An electron in an atom behaves like a wave, and the more steeply the wave changes from place to place, the more energy of motion it carries there. Suppose you know only the total electron cloud: how dense it is at each point, and how steeply that density changes. You can then work out the least energy of motion that the electrons must have at that point. Usually they have more. This surplus can reveal what the cloud is made of.

Take three simple mathematical models of an atom's inner electrons. Each contains three electrons, shared between two kinds of wave. The s wave is a round ball, densest at the nucleus. The p waves come as an equal set of three, one for each direction in space; each is zero at the nucleus and has two lobes. Every wave has the same bell-curve fading, with width $a=1$ bohr (about 0.053 nanometres). Real atoms fade differently, but this choice makes the detective work clean.

For one model, core A, the recipe is known: $q_s=1$ electron in the s wave and $q_p=2$ in the p waves. For X and Y it is hidden.

The graph shows the surplus: the actual energy of motion per volume, $t$, minus the least possible, $\tau_W$. The exponential factor cancels the fading common to all the waves, and each curve is compared with its own value at the nucleus.

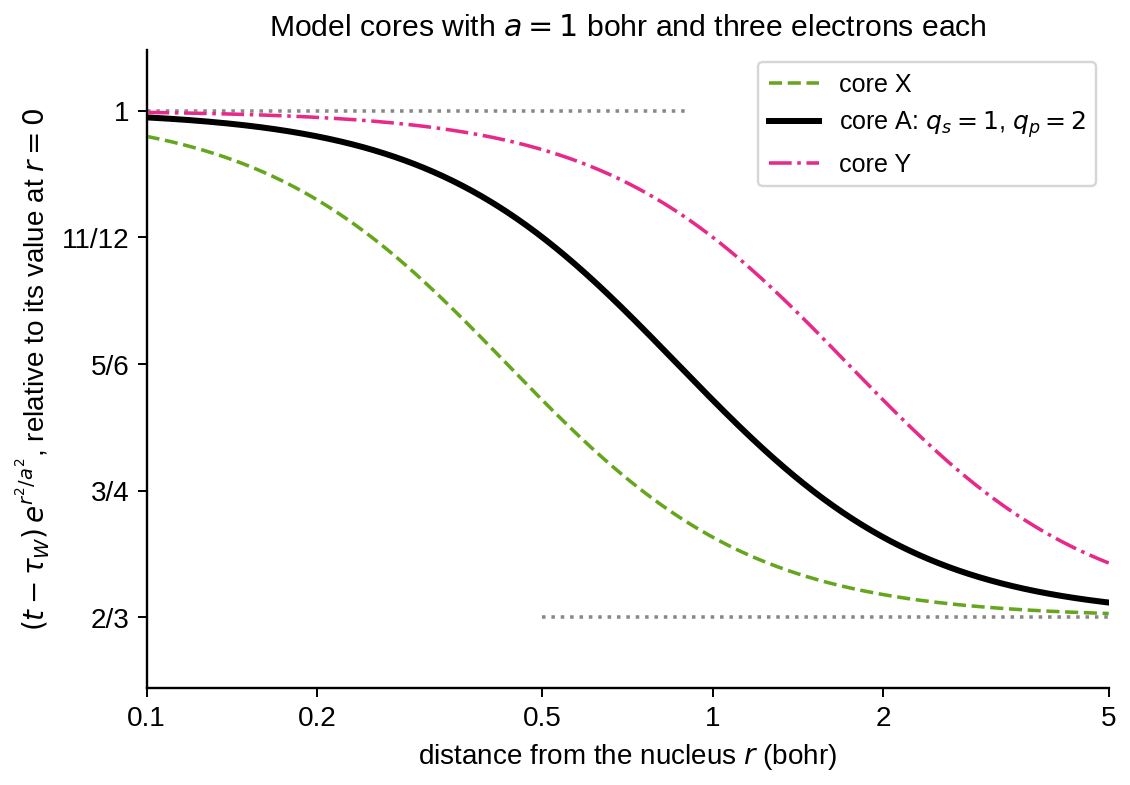

All three curves step down from 1 towards 2/3. Why two thirds? Think of the three directions in space: one pointing outwards from the nucleus, two pointing sideways. Walk sideways, around the nucleus, and the p waves change, yet the total cloud stays equally dense. That hidden motion always supplies two parts of the surplus. The p waves also change on the way outwards. Near the nucleus, where the cloud is almost pure s, this change barely shows in the total density, so it adds a full third part. Farther out, the p waves dominate the cloud. Their outward change now shows in the density, so it counts towards the least possible energy and drops out of the surplus. The result is remarkably simple:

$$\text{height}=\frac{2+S}{3},$$

where $S$ is the s wave's share of the cloud at that distance. Near the nucleus $S$ is almost 1. Far out, the p waves take over and $S$ shrinks towards 0. At the mark 11/12, $S$ is exactly 3/4.

So the top and bottom levels are the same for every mixture. The recipe is written in *where* the curve descends.

To read it, we need one more fact: compared with the s cloud, the p cloud grows as the square of the distance $r$. If two cores have the same height, they have the same local mix, so the one that gets there farther out must have started with more s. Its ratio $q_s/q_p$ is larger by the square of the ratio of the distances.

Now follow the level 11/12 across the graph. The black curve and the magenta curve each cross it directly above a labelled distance. Divide the magenta distance by the black one, square the answer, and multiply by core A's ratio of 1/2. You get $q_s/q_p=2$. With three electrons in all, core Y has two in the s wave and one in the p waves.

How far can we trust our eyes? A 5% error in the distance ratio changes $q_s/q_p$ by about 10%. That still fixes $q_s$ to within a tenth of an electron.

For core X, start on the green curve above 0.5 bohr and move horizontally to the right until you meet the black curve. Look down at the distance there. This time the green distance goes on top of the fraction, and the same sum gives $q_s/q_p=1/8$. Three electrons split in that ratio are 1/3 and 8/3. A third of an electron is no problem here: in a model, these numbers are weights that can be set freely.

The horizontal scale offers a check. Equal steps along it mean equal *multiplications* of distance, so changing the recipe should slide the whole curve sideways without bending it. Slide the black curve left or right and it lands on its neighbours. A different width $a$ would also slide it, which is why we had to know that all three widths were equal. With that settled, a single crossing is enough to count the electrons of each kind.